# The Wu–Yang functional: concavity, gradient and Hessian

Kohn–Sham inversion asks for a local potential whose noninteracting ground state has a prescribed density $n_0$. The steps below turn this question into the maximisation of a concave functional $W[v]$ and derive its first two derivatives. At each **Predict**, work out an answer before reading on.

## 1. Premises and definitions

We use Hartree atomic units, and $\int$ without a differential means integration over all space.

1. **Electrons.** There are $N=2m$ noninteracting electrons in a real, local, spin-independent potential $v(\mathbf r)$.
2. **Basis.** Orbitals lie in the span of $M>m$ real orthonormal functions $f_k$ of finite kinetic energy. Every potential considered has finite matrix elements in this basis.
3. **States.** A state $\Phi$ is a closed-shell Slater determinant of $m$ real orthonormal orbitals $\psi_j$. Its density is $n_\Phi=2\sum_j\psi_j^2$ and its kinetic energy is $T[\Phi]=\sum_j\int|\nabla\psi_j|^2$.
4. **Target.** The density $n_0$ belongs to at least one such determinant, so $\int n_0=N$.

Let $h$ be the matrix of $-\tfrac12\nabla^2+v$ in the basis, with eigenvalues $\varepsilon_1\le\dots\le\varepsilon_M$ and real orthonormal eigenfunctions $\phi_p$. Indices $i,j$ run over the lowest $m$ (occupied) levels, $a,b$ over the remaining (virtual) levels, and $p,q$ over all levels.

5. **Gap.** Wherever a derivative with respect to $v$ is taken, $\varepsilon_{m+1}>\varepsilon_m$.

Define the ground-state energy and the noninteracting kinetic energy by

$$E_s[v]=\min_\Phi\Big(T[\Phi]+\int v\,n_\Phi\Big),\qquad T_s[n_0]=\min_{\Phi:\;n_\Phi=n_0}T[\Phi].\tag{1}$$

Both minima exist, because each is taken of a continuous function over a nonempty, closed and bounded set of orbital coefficients.

To evaluate $E_s$, expand the $\psi_j$ in the $\phi_p$ and put $\omega_p=\sum_j\langle\phi_p|\psi_j\rangle^2$. The energy of $\Phi$ is then $2\sum_p\omega_p\varepsilon_p$. Bessel's inequality gives $0\le\omega_p\le1$, and normalisation gives $\sum_p\omega_p=m$. The sum is smallest when the lowest $m$ levels carry weight one, so

$$E_s[v]=2\sum_i\varepsilon_i,\qquad n_v=2\sum_i\phi_i^2 .\tag{2}$$

Here $n_v$ is the density of the minimising determinant $\Phi_v$. With a gap these weights are forced, and $n_v$ is unique.

The **Wu–Yang functional** is

$$W[v]=E_s[v]-\int v\,n_0 .\tag{3}$$

## 2. Concavity

> **Predict.** Hold a determinant fixed. How does its energy depend on $v$, and what shape results when you then minimise over determinants?

For fixed $\Phi$, the quantity

$$A_\Phi[v]=T[\Phi]+\int v\,(n_\Phi-n_0)$$

is affine in $v$: a constant plus a linear term. Since $\int v\,n_0$ does not depend on $\Phi$, it can be moved inside the minimum in (1):

$$W[v]=\min_\Phi A_\Phi[v]=A_{\Phi_v}[v].\tag{4}$$

Take $v=\theta v_1+(1-\theta)v_2$ with $0\le\theta\le1$. Then

$$\begin{aligned}W[v]&=\theta A_{\Phi_v}[v_1]+(1-\theta)A_{\Phi_v}[v_2]\\&\ge\theta W[v_1]+(1-\theta)W[v_2].\end{aligned}\tag{5}$$

The equality holds because $A_{\Phi_v}$ is affine. The inequality holds because $\Phi_v$ is a trial state in the minimum (4) for $v_1$ and for $v_2$. Thus **$W$ is concave**, and the proof has not used the gap.

Using $\Phi_v$ as a trial state for any other potential $u$ gives a second inequality:

$$W[u]\le A_{\Phi_v}[u]=W[v]+\int(u-v)(n_v-n_0).\tag{6}$$

## 3. The gradient

Replace $v$ by $v+\lambda w$, and let a dot denote $d/d\lambda$ at $\lambda=0$. Work in the fixed basis of the unperturbed $\phi_p$, with $w_{pq}=\int\phi_p\,w\,\phi_q$. Let $P(\lambda)$ be the projector onto the occupied space, so that

$$E_s=2\operatorname{tr}(Ph),\qquad n=2\sum_{pq}P_{pq}\,\phi_p\phi_q .\tag{7}$$

The gap allows a fixed contour in the complex plane to enclose the occupied eigenvalues and exclude the virtual ones for small $\lambda$. The projector is the integral of $(z-h)^{-1}/(2\pi\mathrm i)$ around that contour. It is therefore smooth in $\lambda$, even with degeneracies inside either group of levels.

> **Predict.** Both $h$ and $P$ change with $\lambda$. Does the change of $P$ contribute to $\dot E_s$?

It does not. Differentiating $P^2=P$ gives

$$\dot P=\dot PP+P\dot P .$$

At $\lambda=0$, $P$ is diagonal, with ones for occupied levels and zeros for virtual levels. The occupied block of this equation reads $\dot P_{ij}=2\dot P_{ij}$, and the virtual block reads $\dot P_{ab}=0$. Both diagonal blocks of $\dot P$ therefore vanish. Since $h$ is diagonal at $\lambda=0$, we have $\operatorname{tr}(\dot Ph)=0$, and

$$\dot E_s=2\operatorname{tr}(Pw)=2\sum_i w_{ii}=\int w\,n_v .$$

Subtracting the derivative of the second term in (3) gives $\dot W=\int w\,(n_v-n_0)$ for every $w$. In other words,

$$\boxed{\frac{\delta W}{\delta v(\mathbf r)}=n_v(\mathbf r)-n_0(\mathbf r).}\tag{8}$$

The gradient is the density error. To climb $W$, raise the potential where the density is too large and lower it where the density is too small.

## 4. The Hessian

Because $n_0$ is fixed, the derivative of (8) is the density response $\chi_s(\mathbf r,\mathbf r')=\delta n_v(\mathbf r)/\delta v(\mathbf r')$. To find it we need the off-diagonal blocks of $\dot P$.

The projector commutes with $h$ at every $\lambda$. Differentiating $[h,P]=0$ gives

$$[w,P]+[h,\dot P]=0 .$$

The $(a,i)$ element of the first commutator is $w_{ai}$, and that of the second is $(\varepsilon_a-\varepsilon_i)\dot P_{ai}$. All matrices $w$, $h$ and $\dot P$ are real and symmetric, so

$$\dot P_{ai}=\dot P_{ia}=\frac{w_{ia}}{\varepsilon_i-\varepsilon_a}.$$

The gap keeps every denominator away from zero.

> **Predict.** Insert this into the density in (7). What numerical factor stands before the sum over pairs $(i,a)$?

The factor is 4. One factor of 2 counts the spins, and the other counts the equal entries $\dot P_{ia}$ and $\dot P_{ai}$:

$$\dot n(\mathbf r)=4\sum_{ia}\frac{\phi_i(\mathbf r)\phi_a(\mathbf r)\,w_{ia}}{\varepsilon_i-\varepsilon_a}.\tag{9}$$

Write $w_{ia}$ as an integral over $\mathbf r'$ and read off the kernel multiplying $w(\mathbf r')$:

$$\boxed{\frac{\delta^2W}{\delta v(\mathbf r)\,\delta v(\mathbf r')}=\chi_s(\mathbf r,\mathbf r')=4\sum_{ia}\frac{\phi_i(\mathbf r)\phi_a(\mathbf r)\phi_a(\mathbf r')\phi_i(\mathbf r')}{\varepsilon_i-\varepsilon_a}.}\tag{10}$$

The kernel is symmetric in $\mathbf r$ and $\mathbf r'$. Each spin contributes the same sum with prefactor 2.

## 5. Sign and null vectors

> **Predict.** Which sign does the curvature have, and along which directions $w$ does it vanish?

Integrating (10) against $w(\mathbf r)w(\mathbf r')$ gives

$$\ddot W=-4\sum_{ia}\frac{w_{ia}^2}{\varepsilon_a-\varepsilon_i}\le0 .\tag{11}$$

Every denominator is positive, so **the Hessian is negative semidefinite**, in agreement with (5).

If all $w_{ia}$ vanish, (9) gives $\dot n=0$, and $w$ is a null vector of $\chi_s$. Conversely, a null vector makes (11) zero, which forces every $w_{ia}$ to vanish. The null vectors are thus the potentials that couple no occupied orbital to a virtual one.

A constant $w=C$ is one of them, since $w_{ia}=C\langle\phi_i|\phi_a\rangle=0$. The invariance extends to finite shifts. Every eigenvalue moves by $C$, so Premise 4 gives

$$W[v+C]=W[v]+C\Big(N-\int n_0\Big)=W[v].$$

There are $m(M-m)$ linear conditions $w_{ia}=0$. Any larger number of linearly independent potentials therefore has a nonzero combination that is a null vector.

## 6. The maximum

> **Predict.** Evaluate $A_\Phi[v]$ for a determinant whose density is $n_0$. What bound on $W$ follows?

Let $\Phi_0$ attain the minimum that defines $T_s[n_0]$. The potential term in $A_{\Phi_0}$ vanishes, so (4) gives

$$W[v]\le A_{\Phi_0}[v]=T_s[n_0]\quad\text{for every }v.\tag{12}$$

Now add the condition of **noninteracting $v$-representability**: some potential $v_0$ has a ground-state determinant $\Phi_{v_0}$ with density $n_0$. Then (4) gives $W[v_0]=T[\Phi_{v_0}]$. This determinant competes in the minimum for $T_s$, so $W[v_0]\ge T_s[n_0]$. Together with (12),

$$\boxed{\max_v W[v]=W[v_0]=T_s[n_0].}\tag{13}$$

Conversely, suppose $W$ has a maximum at a potential $v$ with a gap. Then $\int w\,(n_v-n_0)=0$ for every $w$. The bounded choice $w=\operatorname{sign}(n_v-n_0)$ gives $\int|n_v-n_0|=0$, so this potential solves the inversion problem. By (6), any potential with $n_v=n_0$ is a global maximiser.

## 7. Newton's step

Expand the potential as $v=v_{\rm ref}+\sum_\mu c_\mu g_\mu$, with fixed functions $v_{\rm ref}$ and $g_\mu$. The chain rule turns (8) and (10) into

$$d_\mu=\frac{\partial W}{\partial c_\mu}=\int g_\mu(n_v-n_0),\qquad H_{\mu\nu}=4\sum_{ia}\frac{(g_\mu)_{ia}(g_\nu)_{ia}}{\varepsilon_i-\varepsilon_a}.\tag{14}$$

If no nonzero combination of the $g_\mu$ is a null vector, $H$ is negative definite. The quadratic expansion of $W$ then has its maximum at the displacement

$$\Delta c=-H^{-1}d .\tag{15}$$

This direction points uphill, since $d^{\mathsf T}\Delta c=-d^{\mathsf T}H^{-1}d>0$ for $d\ne0$.

## 8. Numerical illustration: Li⁺ in three Slater functions

Take nuclear charge $Z=$ 3 and $N=2$, so $m=1$. The basis spans the 1s, 2s and 3s Slater functions $e^{-\zeta r}$, $re^{-\zeta r}$ and $r^2e^{-\zeta r}$, with an assumed common exponent $\zeta=$ 2.7 bohr⁻¹. With $x=2\zeta r$, an orthonormal set is

$$f_k=\sqrt{\frac{\zeta^3}{\pi}}\;\ell_k(x)\,e^{-x/2},\qquad \ell_1=1,\quad \ell_2=\frac{3-x}{\sqrt3},\quad \ell_3=\frac{12-8x+x^2}{2\sqrt6}.$$

The assumed target is the screened hydrogenic density $n_0=2f_1^2$, and the assumed form of the potential is

$$v=-\frac Zr+c_1g_1+c_2g_2,\qquad g_1=e^{-\zeta r},\quad g_2=e^{-4\zeta r}.$$

All numbers below belong to this model of the ion.

A radial function $g$ has the matrix elements $\tfrac12\int_0^\infty x^2e^{-x}\ell_k\ell_l\,g\,dx$. The kinetic matrix elements are $\zeta^2\int_0^\infty x^2e^{-x}(\ell_k'-\ell_k/2)(\ell_l'-\ell_l/2)\,dx$, where the prime means $d/dx$. The kinetic matrix $K$ and the matrix $U$ of $1/r$ come out as

$$K=\zeta^2\begin{pmatrix}\frac12&\frac1{\sqrt3}&\frac1{\sqrt6}\\\frac1{\sqrt3}&\frac76&\frac5{3\sqrt2}\\\frac1{\sqrt6}&\frac5{3\sqrt2}&\frac{11}6\end{pmatrix},\qquad U=\zeta\begin{pmatrix}1&\frac1{\sqrt3}&\frac1{\sqrt6}\\\frac1{\sqrt3}&1&\frac1{\sqrt2}\\\frac1{\sqrt6}&\frac1{\sqrt2}&1\end{pmatrix}.$$

With $G_\mu$ the matrix of $g_\mu$,

$$h=K-ZU+c_1G_1+c_2G_2,\qquad W=2\varepsilon_1-2\langle f_1|v|f_1\rangle .$$

> **Predict.** What is the maximum of $W$, and which matrix elements of $h$ must vanish there?

An orbital in the basis with density $n_0$ must be $\pm f_1$, so $T_s=2K_{11}=\zeta^2=$ 7.2900 hartree. For $f_1$ to be an eigenfunction, we need

$$h_{12}=\frac1{\sqrt3}\Big[\frac{8c_1+2c_2}{27}-\zeta(Z-\zeta)\Big]=0,$$

$$h_{13}=\frac1{\sqrt6}\Big[\frac{16c_1+8c_2}{81}-\zeta(Z-\zeta)\Big]=0 .$$

The solution is $c_1^*=\tfrac{27}{16}\zeta(Z-\zeta)=$ 1.3669 hartree and $c_2^*=\tfrac{27}{4}\zeta(Z-\zeta)=$ 5.4675 hartree. At this potential $v^*$ the eigenvalues are -3.848, -0.735 and 7.605 hartree, and the lowest belongs to $f_1$. The target is therefore $v$-representable with a gap, and (13) applies.

Now find the same point by Newton's method, starting from the bare nucleus, $c=0$. There (14) gives $d_1=$ 0.0635 and $d_2=$ 0.0170. The Hessian elements are $H_{11}=$ −0.0216, $H_{12}=$ −0.00580 and $H_{22}=$ −0.00175 hartree⁻¹. Its eigenvalues, −0.0232 and −1.79 × 10⁻⁴ hartree⁻¹, are both negative. Repeating (15) gives the following values, in hartree.

| Step | $c_1$ | $c_2$ | $W$ | $T_s-W$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 7.200005 | 0.090 |
| 1 | 2.9808 | -0.1469 | 7.285178 | 0.0048 |
| 2 | 1.4937 | 5.0732 | 7.289968 | 3.2 × 10⁻⁵ |
| 3 | 1.3679 | 5.4645 | 7.290000 | 2.0 × 10⁻⁹ |

The value of $W$ rises at each step and stays below $T_s$, as (12) requires. A fourth step gives $c_1=$ 1.3669 and $c_2=$ 5.4675 hartree, in agreement with $c^*$.

The plot below follows $W$ along the first Newton direction, $c=\lambda\,\Delta c$, at $Z=$ 3 and $\zeta=$ 2.7 bohr⁻¹, together with its quadratic expansion about the bare nucleus. The parabola peaks at $\lambda=1$ with the value 7.2934 hartree, slightly above $T_s$. The full $W$ is concave and stays below the bound, giving 7.2852 hartree at that point.

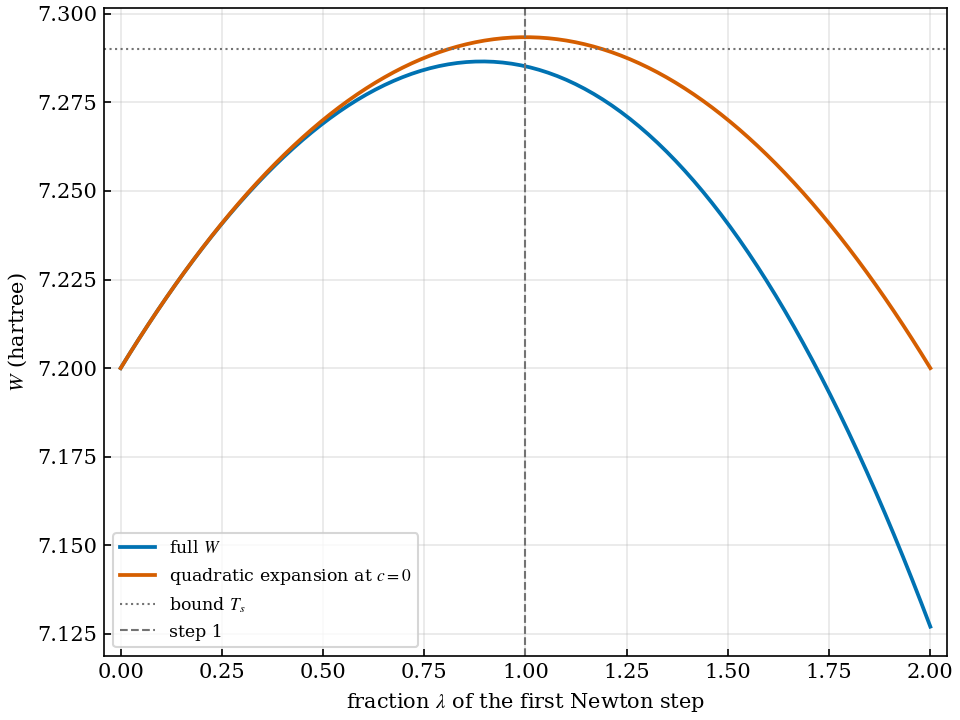

> **Predict.** Is $v^*$ the unique maximiser in this orbital basis, apart from a constant? Try $v=-\zeta/r$.

The matrix $K-\zeta U$ has $f_1$ as an eigenvector with eigenvalue $-\zeta^2/2$. Its other eigenvalues, $\zeta^2(\tfrac12\pm\tfrac1{\sqrt3})$, lie higher. Hence $-\zeta/r$ also produces $n_0$ and also gives $W=T_s$.

The difference $w=v^*+\zeta/r$ contains the term $-(Z-\zeta)/r$, so it is not constant. It couples $f_1$ to neither $f_2$ nor $f_3$, which makes it a nonconstant null vector of the Hessian at $v^*$. On the segment joining the two potentials, (5) gives $W\ge T_s$ and (12) gives $W\le T_s$. Every potential on that segment therefore attains the same maximum, 7.2900 hartree.